Dear colleague,

The mean energy of all the states of an atomic configuration can be written as a short sum of radial integrals, without finding any one of those states. This sum is Slater's configuration-average energy, and I derive it for you from three premises.

## 1. Premises and definition

I use atomic units, with lengths in Bohr radii $a_0$ and energies in hartrees $E_h$.

**First premise: the Hamiltonian.** $N$ electrons move nonrelativistically around a fixed point nucleus of charge $Z$, with no external field:

$$H=\sum_{\mu}h(\mu)+\sum_{\mu<\nu}\frac1{r_{\mu\nu}},\qquad h=-\frac12\nabla^2-\frac Zr. \tag{1}$$

**Second premise: the orbitals.** A subshell $i$ has quantum numbers $n_i,l_i$ and contains $g_i=4l_i+2$ spin orbitals,

$$\phi_a=\psi_a(\mathbf r)\,\chi_{\sigma},\qquad \psi_a=\frac{u_i(r)}{r}\,Y_{l_im}(\Omega). \tag{2}$$

The label $a$ stands for $(i,m,\sigma)$, with $m=-l_i,\dots,l_i$ and $\sigma=\pm\frac12$. The spherical harmonics are normalised and carry Condon–Shortley phases. One real radial function $u_i$ serves every orbital of the subshell in every state of the configuration. It vanishes at the origin and at infinity, and the integrals below converge for it. Radial functions of equal $l$ are orthonormal, $\int_0^\infty u_iu_j\,dr=\delta_{ij}$, so the spin orbitals are orthonormal too.

**Third premise: the states.** A configuration places $w_i$ electrons in subshell $i$, with $0\le w_i\le g_i$ and $\sum_iw_i=N$. Its states are the linear combinations of the Slater determinants $\Phi$ with these occupation numbers. The orbitals of each subshell are chosen independently, so there are $\mathcal D=\prod_i\binom{g_i}{w_i}$ orthonormal determinants.

I define the average energy by giving them equal weight:

$$E_{\rm av}=\frac1{\mathcal D}\sum_\Phi\langle\Phi|H|\Phi\rangle. \tag{3}$$

The sum is the trace of the matrix of $H$ within the configuration, and therefore equals the sum of the eigenvalues of that matrix. A rotation of the positions, or of the spins, mixes orbitals within each subshell and leaves $H$ unchanged. The eigenvalues thus fall into terms $\tau$, each with a total orbital angular momentum $L$, a total spin $S$ and $(2L+1)(2S+1)$ states of one energy $E_\tau$. It follows that

$$E_{\rm av}=\frac{\sum_\tau(2L+1)(2S+1)E_\tau}{\sum_\tau(2L+1)(2S+1)}. \tag{4}$$

If the same $L$ and $S$ belong to several terms, each is counted. Equation (4) tells you what the average means; I shall calculate it from (3), which needs no off-diagonal element.

## 2. The energy of one determinant

Let $\Psi$ be the product of the occupied spin orbitals, so that $\Phi=(N!)^{-1/2}\sum_\Pi{\rm sgn}(\Pi)\,\Pi\Psi$, where $\Pi$ runs over the permutations of the electrons. Since $H$ commutes with every permutation, the double sum in the expectation value breaks into $N!$ equal single sums:

$$\langle\Phi|H|\Phi\rangle=\sum_\Pi{\rm sgn}(\Pi)\,\langle\Psi|H|\Pi\Psi\rangle.$$

By orthogonality, a contribution vanishes if $\Pi$ changes the orbital of an electron on which the operator does not act. For $h(\mu)$ this leaves the identity, because no permutation moves just one electron. For $1/r_{\mu\nu}$ it leaves the identity and the interchange of $\mu$ and $\nu$, whose sign is negative. Hence

$$\langle\Phi|H|\Phi\rangle=\sum_a\langle a|h|a\rangle+\sum_{a<b}(V_{ab}-X_{ab}), \tag{5}$$

where the sums run over occupied orbitals. The direct and exchange integrals are

$$\begin{aligned}V_{ab}&=\iint\frac{|\psi_a(1)|^2\,|\psi_b(2)|^2}{r_{12}}\,d^3r_1\,d^3r_2,\\ X_{ab}&=\delta_{\sigma_a\sigma_b}\iint\frac{\psi_a^*(1)\psi_b(1)\,\psi_b^*(2)\psi_a(2)}{r_{12}}\,d^3r_1\,d^3r_2.\end{aligned} \tag{6}$$

The Kronecker delta is the result of the spin sums. Setting $b=a$ shows that $V_{aa}=X_{aa}$.

For the one-electron part, I insert (2), use the eigenvalue $l(l+1)$ of the squared orbital angular momentum and integrate once by parts:

$$\langle a|h|a\rangle=I_i=\int_0^\infty\left[\frac12\left(\frac{du_i}{dr}\right)^2+\left(\frac{l_i(l_i+1)}{2r^2}-\frac Zr\right)u_i^2\right]dr. \tag{7}$$

This is independent of $m$ and $\sigma$, so the first sum in (5) equals $\sum_iw_iI_i$ in every determinant.

## 3. Counting the pairs

To average the second sum in (5), I need the fraction of determinants in which a given pair of orbitals is occupied. Take a subshell with $g$ orbitals and $w$ electrons. Fixing one orbital as occupied leaves $w-1$ electrons to distribute over $g-1$ orbitals; fixing two leaves $w-2$ electrons for $g-2$ orbitals. The respective fractions are

$$\frac{\binom{g-1}{w-1}}{\binom gw}=\frac wg,\qquad \frac{\binom{g-2}{w-2}}{\binom gw}=\frac{w(w-1)}{g(g-1)}, \tag{8}$$

with a binomial coefficient taken as zero when its lower entry is negative. Two orbitals in different subshells are occupied independently, so their fraction is the product $w_iw_j/(g_ig_j)$.

None of these fractions depends on which orbitals were picked. They can therefore be taken outside the sums over orbitals, which then extend over whole subshells:

$$W_{ij}=\sum_{a\in i}\sum_{b\in j}(V_{ab}-X_{ab}).$$

For $i\ne j$ this contains each pair once. For $i=j$ it contains each pair of distinct orbitals twice, while the entries with $a=b$ vanish because $V_{aa}=X_{aa}$. The sum over distinct pairs within a subshell is thus $W_{ii}/2$, and (3) becomes

$$E_{\rm av}=\sum_iw_iI_i+\sum_i\frac{w_i(w_i-1)}2\,U_{ii}+\sum_{i<j}w_iw_j\,U_{ij}, \tag{9}$$

with

$$U_{ii}=\frac{W_{ii}}{g_i(g_i-1)},\qquad U_{ij}=\frac{W_{ij}}{g_ig_j}\quad(i\ne j). \tag{10}$$

You can read (9) directly: each $U$ is a mean energy per pair, multiplied by the number of electron pairs of that kind.

## 4. Separating radii from angles

The Legendre expansion of the Coulomb interaction, combined with the addition theorem for spherical harmonics, gives

$$\frac1{r_{12}}=\sum_{k=0}^\infty\frac{r_<^k}{r_>^{k+1}}\sum_{q=-k}^kC^k_q(\Omega_1)\,C^k_q(\Omega_2)^*. \tag{11}$$

Here $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, and $r_<$ and $r_>$ are the smaller and the larger of $r_1$ and $r_2$. When (11) is put into (6), the radial integrations take the form

$$R^k[\rho,\tilde\rho]=\int_0^\infty\!\!\int_0^\infty\rho(r_1)\,\frac{r_<^k}{r_>^{k+1}}\,\tilde\rho(r_2)\,dr_1\,dr_2.$$

The direct and exchange Slater integrals are its two cases

$$F^k(i,j)=R^k[u_i^2,u_j^2],\qquad G^k(i,j)=R^k[u_iu_j,u_iu_j]. \tag{12}$$

Within one subshell the definitions coincide, so $G^k(i,i)=F^k(i,i)$.

The angular integrations involve three spherical harmonics. The integral over the azimuth selects $q=m-m'$, and Gaunt's formula expresses what remains through Wigner $3j$ symbols:

$$\begin{aligned}c^k(lm,l'm')&=\int Y_{lm}^*\,C^k_{m-m'}\,Y_{l'm'}\,d\Omega\\&=(-1)^m\sqrt{(2l+1)(2l'+1)}\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}\begin{pmatrix}l&k&l'\\-m&m-m'&m'\end{pmatrix}.\end{aligned} \tag{13}$$

These coefficients are real, and they are zero for $|m-m'|>k$. The first $3j$ symbol vanishes unless $|l-l'|\le k\le l+l'$ and $l+k+l'$ is even, so every sum over $k$ below is finite. I abbreviate its square as

$$A_k(l,l')=\begin{pmatrix}l&k&l'\\0&0&0\end{pmatrix}^2.$$

Let $a$ have the quantum numbers $l,m$ in subshell $i$, and $b$ the quantum numbers $l',m'$ in subshell $j$. In the direct integral each electron keeps its orbital, which forces $q=0$. In the exchange integral the two angular factors are complex conjugates of each other, and their product is a square. Thus

$$\begin{aligned}V_{ab}&=\sum_kc^k(lm,lm)\,c^k(l'm',l'm')\,F^k(i,j),\\X_{ab}&=\delta_{\sigma_a\sigma_b}\sum_k\left[c^k(lm,l'm')\right]^2G^k(i,j).\end{aligned} \tag{14}$$

## 5. Summing over a subshell

I now hold $a$ fixed and let $b$ run through all of subshell $j$.

**The direct part.** The addition theorem with coincident directions states that $\sum_{m'}|Y_{l'm'}|^2=(2l'+1)/4\pi$. The integral of $C^k_0$ over the sphere is $4\pi\delta_{k0}$, and therefore

$$\sum_{m'}c^k(l'm',l'm')=(2l'+1)\,\delta_{k0}. \tag{15}$$

All multipoles but $k=0$ drop out. Since $c^0(lm,lm)=1$ and both spin directions of $b$ contribute, $\sum_bV_{ab}=g_jF^0(i,j)$.

**The exchange part.** For $k$ within the triangle limits and fixed $m$, the orthogonality relation of the $3j$ symbols reads

$$\sum_{q,m'}\begin{pmatrix}l&k&l'\\-m&q&m'\end{pmatrix}^2=\frac1{2l+1}.$$

A symbol vanishes unless its lower entries add to zero, so this is a single sum over $m'$ with $q=m-m'$. Squaring (13) and summing gives

$$\sum_{m'}\left[c^k(lm,l'm')\right]^2=(2l'+1)\,A_k(l,l'). \tag{16}$$

The spin delta in (14) admits one of the two spin directions of $b$, so the factor in front stays $2l'+1=g_j/2$. Subtracting exchange from direct, I obtain

$$\sum_{b\in j}(V_{ab}-X_{ab})=g_j\left[F^0(i,j)-\frac12\sum_kA_k(l_i,l_j)\,G^k(i,j)\right]. \tag{17}$$

Nothing in this step required $i\ne j$. The right side is independent of $m$ and $\sigma$, which has two consequences. An electron has the same interaction energy with a full subshell whichever orbital of its own subshell it occupies. Also, the remaining sum over $a$ in $W_{ij}$ is a multiplication by $g_i$.

## 6. The average energy

For different subshells, the factor $g_ig_j$ cancels the denominator in (10):

$$U_{ij}=F^0(i,j)-\frac12\sum_kA_k(l_i,l_j)\,G^k(i,j). \tag{18}$$

For one subshell, the factor is $g^2$ and the denominator is $g(g-1)$. I replace $G^k$ by $F^k$ and separate the exchange term with $k=0$. Because $c^0(lm,lm')=\delta_{mm'}$, equation (16) gives $A_0(l,l)=1/(2l+1)=2/g$. Then

$$\begin{aligned}U_{ii}&=\frac g{g-1}\left[F^0-\frac{F^0}g-\frac12\sum_{k>0}A_k(l,l)F^k\right]\\&=F^0-\frac{2l+1}{4l+1}\sum_{k>0}A_k(l,l)\,F^k.\end{aligned} \tag{19}$$

The monopole exchange term has restored the coefficient of $F^0$ to one. The higher multipoles keep the factor $g/(g-1)$, which arises because an electron has $g-1$ orbitals available for a partner in its own subshell. That factor turns the $\frac12$ of (18) into $(2l+1)/(4l+1)$.

Inserting (18) and (19) into (9) gives the result:

$$\boxed{\begin{aligned}E_{\rm av}={}&\sum_iw_iI_i\\&+\sum_i\frac{w_i(w_i-1)}2\left[F^0(i,i)-\frac{2l_i+1}{4l_i+1}\sum_{k>0}\begin{pmatrix}l_i&k&l_i\\0&0&0\end{pmatrix}^2F^k(i,i)\right]\\&+\sum_{i<j}w_iw_j\left[F^0(i,j)-\frac12\sum_k\begin{pmatrix}l_i&k&l_j\\0&0&0\end{pmatrix}^2G^k(i,j)\right].\end{aligned}} \tag{20}$$

It holds for the Hamiltonian (1), within one configuration with any number of open subshells, and for any radial functions that satisfy the second premise. No magnetic quantum number remains in it. Making it stationary under the orthonormality constraints is therefore a purely radial self-consistent-field problem, with one unknown function per subshell.

You can also use it for levels split by a spin–orbit operator $\sum_\mu\xi(r_\mu)\,\mathbf l_\mu\cdot\mathbf s_\mu$ with finite radial integrals, provided this is diagonalised within the same configuration. Its diagonal element in the orbital (2) is proportional to $m\sigma$. By (8) all orbitals of a subshell are occupied equally often, and $m\sigma$ sums to zero over them, so the trace is unchanged. The mean of the resulting levels of total angular momentum $J$, weighted by $2J+1$, is again (20).

## 7. The coefficients for s, p and d electrons

Setting $m=m'=0$ in both lines of (13) expresses $A_k$ through Legendre polynomials:

$$A_k(l,l')=\frac12\int_{-1}^1P_l(x)\,P_k(x)\,P_{l'}(x)\,dx. \tag{21}$$

Their orthogonality, $\frac12\int_{-1}^1P_kP_{k'}\,dx=\delta_{kk'}/(2k+1)$, gives $A_k(0,l)=\delta_{kl}/(2l+1)$ at once. For p and d electrons I expand the squares:

$$P_1^2=\frac13+\frac23P_2,\qquad P_2^2=\frac15+\frac27P_2+\frac{18}{35}P_4.$$

Hence $A_2(1,1)=\frac2{15}$ and $A_2(2,2)=A_4(2,2)=\frac2{35}$. The prefactor in (19) is $\frac35$ for p and $\frac59$ for d, while an s subshell has no term with $k>0$. The mean energies of pairs within a subshell are

$$U_{ss}=F^0,\qquad U_{pp}=F^0-\frac2{25}F^2,\qquad U_{dd}=F^0-\frac2{63}\left(F^2+F^4\right). \tag{22}$$

For two different s subshells, and for an s with a p subshell, (18) gives

$$U_{ss'}=F^0-\frac12G^0,\qquad U_{sp}=F^0-\frac16G^1. \tag{23}$$

## 8. Oxygen 2p⁴ and its terms

Take an isolated oxygen atom in the configuration $1s^22s^22p^4$. It has $\binom64=15$ determinants, and its eight electrons form 28 pairs. Equations (9), (22) and (23) give

$$\begin{aligned}E_{\rm av}={}&2I_{1s}+2I_{2s}+4I_{2p}+F^0(1s,1s)+F^0(2s,2s)\\&+6\left[F^0(2p,2p)-\tfrac2{25}F^2(2p,2p)\right]+4\left[F^0(1s,2s)-\tfrac12G^0(1s,2s)\right]\\&+8\left[F^0(1s,2p)-\tfrac16G^1(1s,2p)\right]+8\left[F^0(2s,2p)-\tfrac16G^1(2s,2p)\right].\end{aligned} \tag{24}$$

I can check the 2p coefficient against (4) by finding the terms themselves. By (17), all pairs that involve a 1s or 2s electron contribute the same total to every determinant. Collect that total, the one-electron energies and $6F^0(2p,2p)$ into a constant $E_0$, and write $f=F^2(2p,2p)/25$. Equation (24) then says that $E_{\rm av}=E_0-12f$.

For $l=l'=1$, (13) gives diagonal coefficients $c^2$ of $-\frac15$ for $m=\pm1$ and $\frac25$ for $m=0$. The squares of the off-diagonal ones are $\frac3{25}$ for $(m,m')=(\pm1,0)$ and $\frac6{25}$ for $(1,-1)$. By (14), a 2p pair has the following energy in addition to $F^0(2p,2p)$:

| $(m,m')$ | Opposite spins | Parallel spins |
|---|---|---|
| $(1,1)$ or $(-1,-1)$ | $f$ | excluded |
| $(0,0)$ | $4f$ | excluded |
| $(\pm1,0)$ | $-2f$ | $-5f$ |
| $(1,-1)$ | $f$ | $-5f$ |

Adding the six pairs of a determinant gives its diagonal element. With $M_L=\sum m$ and $M_S=\sum\sigma$, the three blocks I need contain these determinants:

| Occupied 2p orbitals | $M_L,M_S$ | Energy above $E_0$ |
|---|---|---|
| $1{\uparrow},\ 1{\downarrow},\ 0{\uparrow},\ 0{\downarrow}$ | $2,0$ | $-9f$ |
| $1{\uparrow},\ 1{\downarrow},\ 0{\uparrow},\ {-1}{\uparrow}$ | $1,1$ | $-15f$ |
| $1{\uparrow},\ 1{\downarrow},\ {-1}{\uparrow},\ {-1}{\downarrow}$ | $0,0$ | $-6f$ |
| $1{\uparrow},\ 0{\uparrow},\ 0{\downarrow},\ {-1}{\downarrow}$ | $0,0$ | $-9f$ |
| $1{\downarrow},\ 0{\uparrow},\ 0{\downarrow},\ {-1}{\uparrow}$ | $0,0$ | $-9f$ |

The first determinant is alone in having the largest $M_L$, so it belongs to a ${}^1D$ term of five states, at $E_0-9f$. The second has the largest $M_S$ and, for that spin, the largest $M_L$. It belongs to a ${}^3P$ term of nine states, at $E_0-15f$. The one state left of the fifteen must be ${}^1S$.

Each term has one state with $M_L=M_S=0$, and the trace of that block is $3E_0-24f$. Subtracting the two known energies puts ${}^1S$ at $E_0$. The weighted mean (4) is then

$$E_0+\frac{9(-15f)+5(-9f)}{15}=E_0-12f,$$

in agreement with (24). Measured from the average, the terms lie at

$$E({}^3P)=E_{\rm av}-3f,\qquad E({}^1D)=E_{\rm av}+3f,\qquad E({}^1S)=E_{\rm av}+12f. \tag{25}$$

## 9. A numerical illustration

For the nuclear charge $Z$ = 8 I take the model radial functions

$$u_{1s}=2\zeta_1^{3/2}\,re^{-\zeta_1r},\qquad u_{2s}=\frac{2\zeta_2^{5/2}}{\sqrt\Delta}\,r(1-\eta r)e^{-\zeta_2r},\qquad u_{2p}=\frac{2\zeta_3^{5/2}}{\sqrt3}\,r^2e^{-\zeta_3r}.$$

Their exponents are assumed parameters: $\zeta_1$ = 7.7, $\zeta_2$ = 2.9 and $\zeta_3$ = 2.2, in units of $1/a_0$.

From $\int_0^\infty r^ne^{-pr}dr=n!/p^{n+1}$, the overlap of the two s functions is proportional to $1-3\eta/(\zeta_1+\zeta_2)$. The second premise therefore requires $\eta=(\zeta_1+\zeta_2)/3$, and normalisation fixes $\Delta=\zeta_2^2-3\zeta_2\eta+3\eta^2$. The same elementary integral turns (7) into

$$I_{1s}=\frac{\zeta_1^2}2-Z\zeta_1,\qquad I_{2p}=\frac{\zeta_3^2}2-\frac{Z\zeta_3}2,$$

$$I_{2s}=\frac{\zeta_2^2\left(\zeta_2^2-\zeta_2\eta+\eta^2\right)-Z\zeta_2\left(2\zeta_2^2-4\zeta_2\eta+3\eta^2\right)}{2\Delta}.$$

In hartrees, $I_{1s}$ = -31.9550, $I_{2s}$ = -7.2306 and $I_{2p}$ = -6.3800.

For the Slater integrals (12), I split the double integral along $r_1=r_2$:

$$R^k[\rho,\tilde\rho]=\int_0^\infty\frac{\rho(r)\,\tilde Q_k(r)+\tilde\rho(r)\,Q_k(r)}{r^{k+1}}\,dr,\qquad Q_k(r)=\int_0^rt^k\rho(t)\,dt,$$

where $\tilde Q_k$ is formed in the same way from $\tilde\rho$. Each inner integral is a sum of lower incomplete gamma functions, since $\int_0^rt^ne^{-pt}dt=\gamma(n+1,pr)/p^{n+1}$. Doing the remaining integral numerically and applying (22) and (23) gives, in hartrees:

| Subshells | Pairs | $F^0$ | Other integral | Mean pair energy $U$ |
|---|---|---|---|---|
| 1s, 1s | 1 | 4.8125 | none | 4.8125 |
| 2s, 2s | 1 | 0.8846 | none | 0.8846 |
| 2p, 2p | 6 | 0.7992 | $F^2$ = 0.3867 | 0.7683 |
| 1s, 2s | 4 | 1.1843 | $G^0$ = 0.0617 | 1.1535 |
| 1s, 2p | 8 | 1.0931 | $G^1$ = 0.0707 | 1.0814 |
| 2s, 2p | 8 | 0.8385 | $G^1$ = 0.5437 | 0.7479 |

The one-electron energies in (24) add to -103.891 $E_h$, and the 28 pairs add to 29.555 $E_h$. The configuration-average energy of the model atom is therefore

**$E_{\rm av}$ = -74.336 $E_h$.**

Within this total, the correction $-\frac2{25}F^2$ for each of the six 2p pairs lowers the energy by $12f$ = 5.05 eV. By (25), the model's ${}^3P$ term lies 1.26 eV below the average, its ${}^1D$ term 1.26 eV above it, and its ${}^1S$ term 5.05 eV above it. Weight these three displacements by 9, 5 and 1, and you recover the average, since $9(-3f)+5(3f)+12f=0$.

You can see the three terms spread apart as the 2p orbital contracts, with the nine ${}^3P$ states below the average always balancing the six singlet states above it. I plot the displacements (25) against the 2p exponent and mark the assumed value $\zeta_3$ = 2.2 in units of $1/a_0$. The lines are straight because $F^2(2p,2p)$ is proportional to $\zeta_3$, and they do not depend on $Z$, $\zeta_1$ or $\zeta_2$.

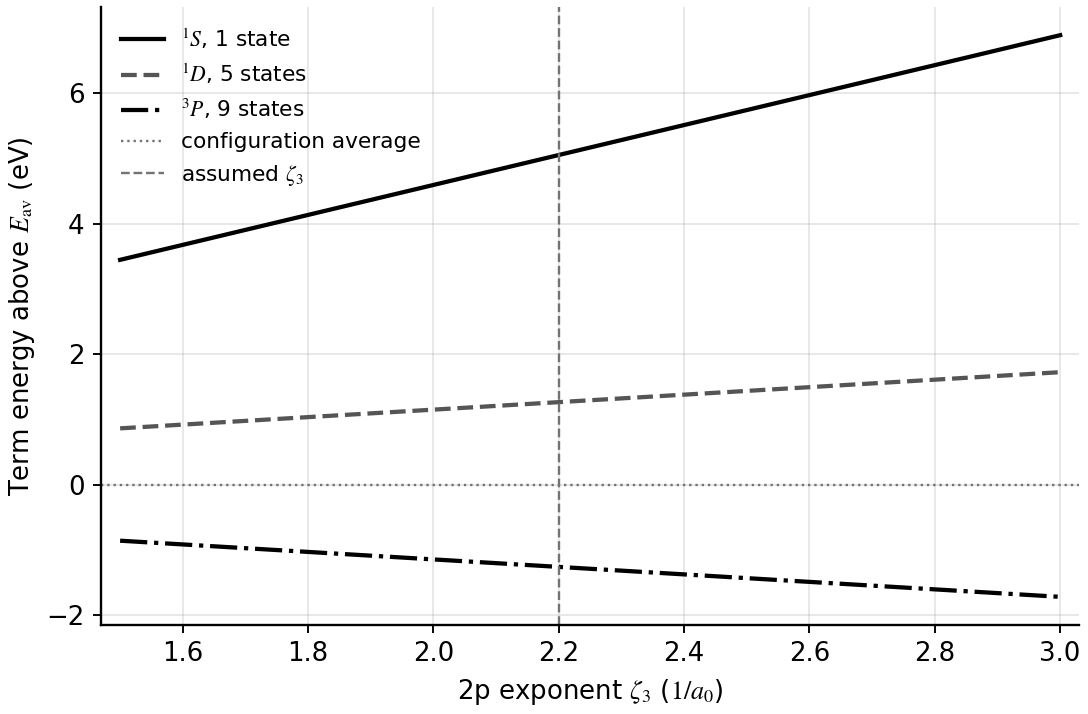

With best regards